# Which recoils carry half the damage?

**Student:** A proton beam displaces silicon atoms, and the number of recoils falls with recoil energy $T$ as $1/T^2$. Shouldn't half the damage come from recoils just above the displacement threshold $E_d$?

**Lecturer:** More than half of the *displacing recoils*, those with $T\ge E_d$, lie there, below $2E_d$. Damage has a different median, because each recoil must be weighted by what it does. If the damage per recoil is proportional to $T$, the median is the geometric mean of the two ends of the spectrum,

$$T_{1/2}=\sqrt{E_d\,T_m},$$

where $T_m$ is the largest energy the projectile can transfer.

**Student:** I want to see every premise before I accept that.

## Premises

**Lecturer:** There are five.

1. A projectile of mass $m_1$ and nonrelativistic kinetic energy $E$ collides elastically with a free atom of mass $m_2$ at rest.
2. The force is the Coulomb force between bare point charges $Z_1e$ and $Z_2e$.
3. The beam samples all impact parameters uniformly, as it does when it is not channelled. The recoil rate is then proportional to the cross section.
4. The layer is thin enough that $E$ is treated as constant in it.
5. A recoil with $T<E_d$ does no damage. For $E_d\le T\le T_m$ its mean damage is $\nu(T)=CT$, with $C$ independent of $T$, and $T_m>E_d$.

"Recoil" means an atom struck by the projectile itself. The damage of the whole cascade it starts is credited to it.

## From scattering angle to recoil energy

**Student:** Where does $T_m$ come from?

**Lecturer:** From the centre-of-mass frame, which moves at velocity $\mathbf V$ with $V=m_1v/(m_1+m_2)$, where $v$ is the projectile speed. In that frame the target arrives with velocity $-\mathbf V$. An elastic collision keeps its speed and turns its direction by the scattering angle $\theta$. Write the turned velocity as $-\mathbf V'$, with $|\mathbf V'|=V$. Back in the laboratory the target moves at $\mathbf V-\mathbf V'$, so

$$|\mathbf V-\mathbf V'|^2=2(1-\cos\theta)\,V^2=4\sin^2\frac{\theta}{2}\;V^2.$$

Multiply by $m_2/2$ and use $E=m_1v^2/2$:

$$T=T_m\sin^2\frac{\theta}{2},\qquad T_m=\frac{4E\,m_1m_2}{(m_1+m_2)^2} .$$

The largest transfer is the head-on collision, $\theta=\pi$.

## The recoil spectrum

**Student:** And the $1/T^2$? Rutherford's formula has a fourth power of a sine in it.

**Lecturer:** The fourth power of the sine is the square of $T$. With $k=Z_1Z_2e^2/(4\pi\varepsilon_0)$ and the centre-of-mass energy $E_c=m_2E/(m_1+m_2)$, Rutherford's cross section is

$$\frac{d\sigma}{d\Omega}=\left(\frac{k}{4E_c}\right)^2\frac{1}{\sin^4(\theta/2)} .$$

Set $s=\sin^2(\theta/2)=T/T_m$. Then $ds=\tfrac12\sin\theta\,d\theta$, and the solid angle of a ring is $d\Omega=2\pi\sin\theta\,d\theta=4\pi\,ds$. Therefore

$$d\sigma=\frac{\pi k^2}{4E_c^2}\,\frac{ds}{s^2}=\frac{\pi T_mk^2}{4E_c^2}\,\frac{dT}{T^2}.$$

Inserting $T_m$ and $E_c$ gives $T_m/(4E_c^2)=m_1/(m_2E)$, so

$$\frac{d\sigma}{dT}=\frac{A}{T^2},\qquad A=\frac{\pi m_1k^2}{m_2E},\qquad 0<T\le T_m .$$

## Weighting by damage

**Student:** That still favours small $T$ heavily.

**Lecturer:** Now weight it. The damage credited to recoils between $E_d$ and $T$ is proportional to

$$\int_{E_d}^{T}CT'\,\frac{A}{T'^2}\,dT'=CA\int_{E_d}^{T}\frac{dT'}{T'}=CA\ln\frac{T}{E_d}.$$

Divide by the same integral taken up to $T_m$. The factor $CA$ cancels, and the damage-weighted cumulative spectrum is

$$W(T)=\frac{\ln(T/E_d)}{\ln(T_m/E_d)},\qquad E_d\le T\le T_m .$$

It rises from 0 to 1. Setting $W(T_q)=q$ and solving gives every quantile:

$$T_q=E_d^{\,1-q}\,T_m^{\,q}.$$

For $q=1/2$ this is $T_{1/2}=\sqrt{E_dT_m}$.

**Student:** Why not the middle of the energy range, $(E_d+T_m)/2$?

**Lecturer:** Because equal *ratios* of energy carry equal damage, not equal differences. The integrand is $dT/T=d(\ln T)$, so the damage is spread evenly over $\ln T$. The median is the midpoint on that logarithmic scale. The arithmetic mean of two different positive numbers exceeds their geometric mean, so more than half the damage lies below $(E_d+T_m)/2$.

## Counting recoils instead

**Student:** Then how do you square this with my first intuition?

**Lecturer:** Count recoils without weights. The number between $E_d$ and $T$ is proportional to $1/E_d-1/T$. Setting this equal to half its value at $T_m$ gives the median by number,

$$T_{\rm num}=\frac{2E_dT_m}{E_d+T_m}<2E_d .$$

So your intuition describes the number of displacing recoils. Next, ask what fraction $p$ of them lies above $T_{1/2}$. With $x=\sqrt{E_d/T_m}$ we have $T_{1/2}=E_d/x$ and $T_m=E_d/x^2$, hence

$$p=\frac{1/T_{1/2}-1/T_m}{1/E_d-1/T_m}=\frac{x-x^2}{1-x^2}=\frac{x}{1+x}.$$

That fraction of the displacing recoils does half the damage.

## Attacking the damage law

**Student:** I don't trust $\nu=CT$. Suppose an energetic recoil gives a larger share of its energy to electrons than a slow one. Then its damage grows more slowly than $T$.

**Lecturer:** Then the geometric mean becomes an upper bound. Write $\nu(T)=Tf(T)$, with $f$ positive and nowhere increasing on $[E_d,T_m]$. Below $T_{1/2}=\sqrt{E_dT_m}$ we have $f(T)\ge f(T_{1/2})$, and above it $f(T)\le f(T_{1/2})$. The two logarithmic halves have equal length, $\tfrac12\ln(T_m/E_d)$, so

$$\int_{E_d}^{T_{1/2}}f\,\frac{dT}{T}\;\ge\;\frac{f(T_{1/2})}{2}\ln\frac{T_m}{E_d}\;\ge\;\int_{T_{1/2}}^{T_m}f\,\frac{dT}{T}.$$

At least half the damage lies below $\sqrt{E_dT_m}$. The true median of that model is therefore at or below it.

**Student:** There is trouble at the other end too. If damage means displaced atoms, a recoil just above threshold should count as one, not as a fraction.

**Lecturer:** Use the Kinchin–Pease count: $\nu=1$ for $E_d\le T<2E_d$, and $\nu=T/(2E_d)$ for $T\ge2E_d$. The ratio $\nu/T$ falls and then stays constant, so the bound applies. Here we can also solve for the median. The first interval contributes

$$\int_{E_d}^{2E_d}\frac{dT}{T^2}=\frac{1}{2E_d},$$

and the rest, up to $T$, contributes $\ln[T/(2E_d)]/(2E_d)$. If the median lies at or above $2E_d$, it obeys

$$1+\ln\frac{T}{2E_d}=\frac12\left(1+\ln\frac{T_m}{2E_d}\right),$$

which gives, with $\mathrm e$ the base of natural logarithms,

$$T_{1/2}^{\rm KP}=\sqrt{\frac{2E_dT_m}{\mathrm e}}=\sqrt{\frac{2}{\mathrm e}}\;\sqrt{E_dT_m}.$$

The assumption $T_{1/2}^{\rm KP}\ge2E_d$ holds when $T_m\ge2\mathrm e\,E_d$. The integer count near threshold multiplies the median by 0.858, whatever the values of $E_d$ and $T_m$ within that condition.

**Student:** One more. The proton slows down as it goes in.

**Lecturer:** Then apply the result layer by layer, with the local $E$. Since $T_m\propto E$, the median scales as $\sqrt E$. In a layer where the proton has a quarter of its initial energy, the median is half its entrance value, provided $T_m$ there still exceeds $E_d$.

## Numbers for a lifetime-control implant

**Student:** Put in a 1 MeV proton entering silicon.

**Lecturer:** Take the entrance layer. The proton mass is 1.0073 amu, and each target atom is given the mean silicon mass, 28.085 amu. For the threshold I use an assumed model value, $E_d=$ 20 eV, so the medians below belong to this model target. The maximum transfer $T_m$ is 133.7 keV. The quantile formula then gives:

| Share of damage below $T_q$ | $T_q$ (keV) |
|---|---|
| one quarter | 0.181 |
| one half | 1.64 |
| three quarters | 14.8 |

**Student:** Let me check the middle row. The median divided by the threshold is 81.8, and the maximum divided by the median is 81.8. Equal ratios, so equal damage on both sides.

**Lecturer:** Compare that with the other candidates. The median by number is 39.99 eV. At the arithmetic middle of the range, 92.1 percent of the damage already lies below. The recoils above the damage median make up 1.21 percent of all displacing recoils, and they do half the damage.

The share of displacing recoils passes one half below $2E_d$, while the share of damage climbs in a straight line on the logarithmic energy axis and reaches one half only at $\sqrt{E_dT_m}$. Both shares are counted from $E_d$ up to $T$, for a proton of 1 MeV in silicon with $E_d=$ 20 eV and damage proportional to $T$.

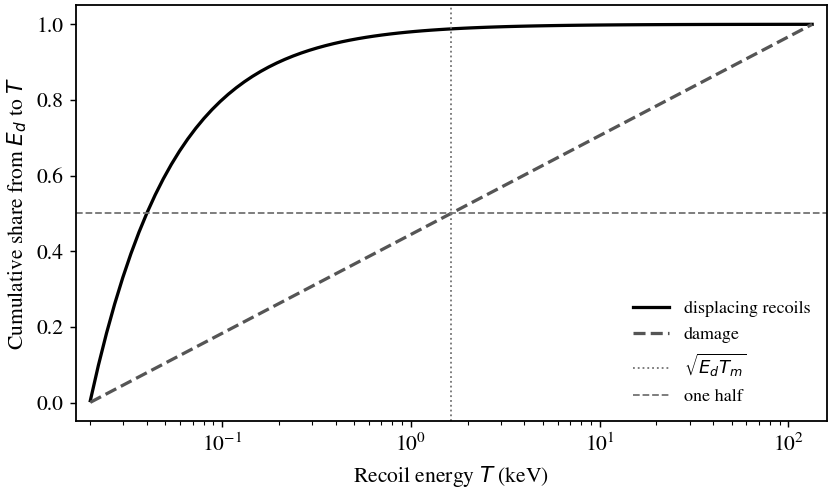

**Student:** And with the Kinchin–Pease count?

**Lecturer:** The condition $T_m\ge2\mathrm e\,E_d$ is met, and the median moves to 1.40 keV.

**Student:** Your threshold was assumed. What if it were twice as large?

**Lecturer:** $T_m$ does not contain $E_d$, so under the proportional law the median grows by $\sqrt2$, from 1.64 keV to 2.31 keV.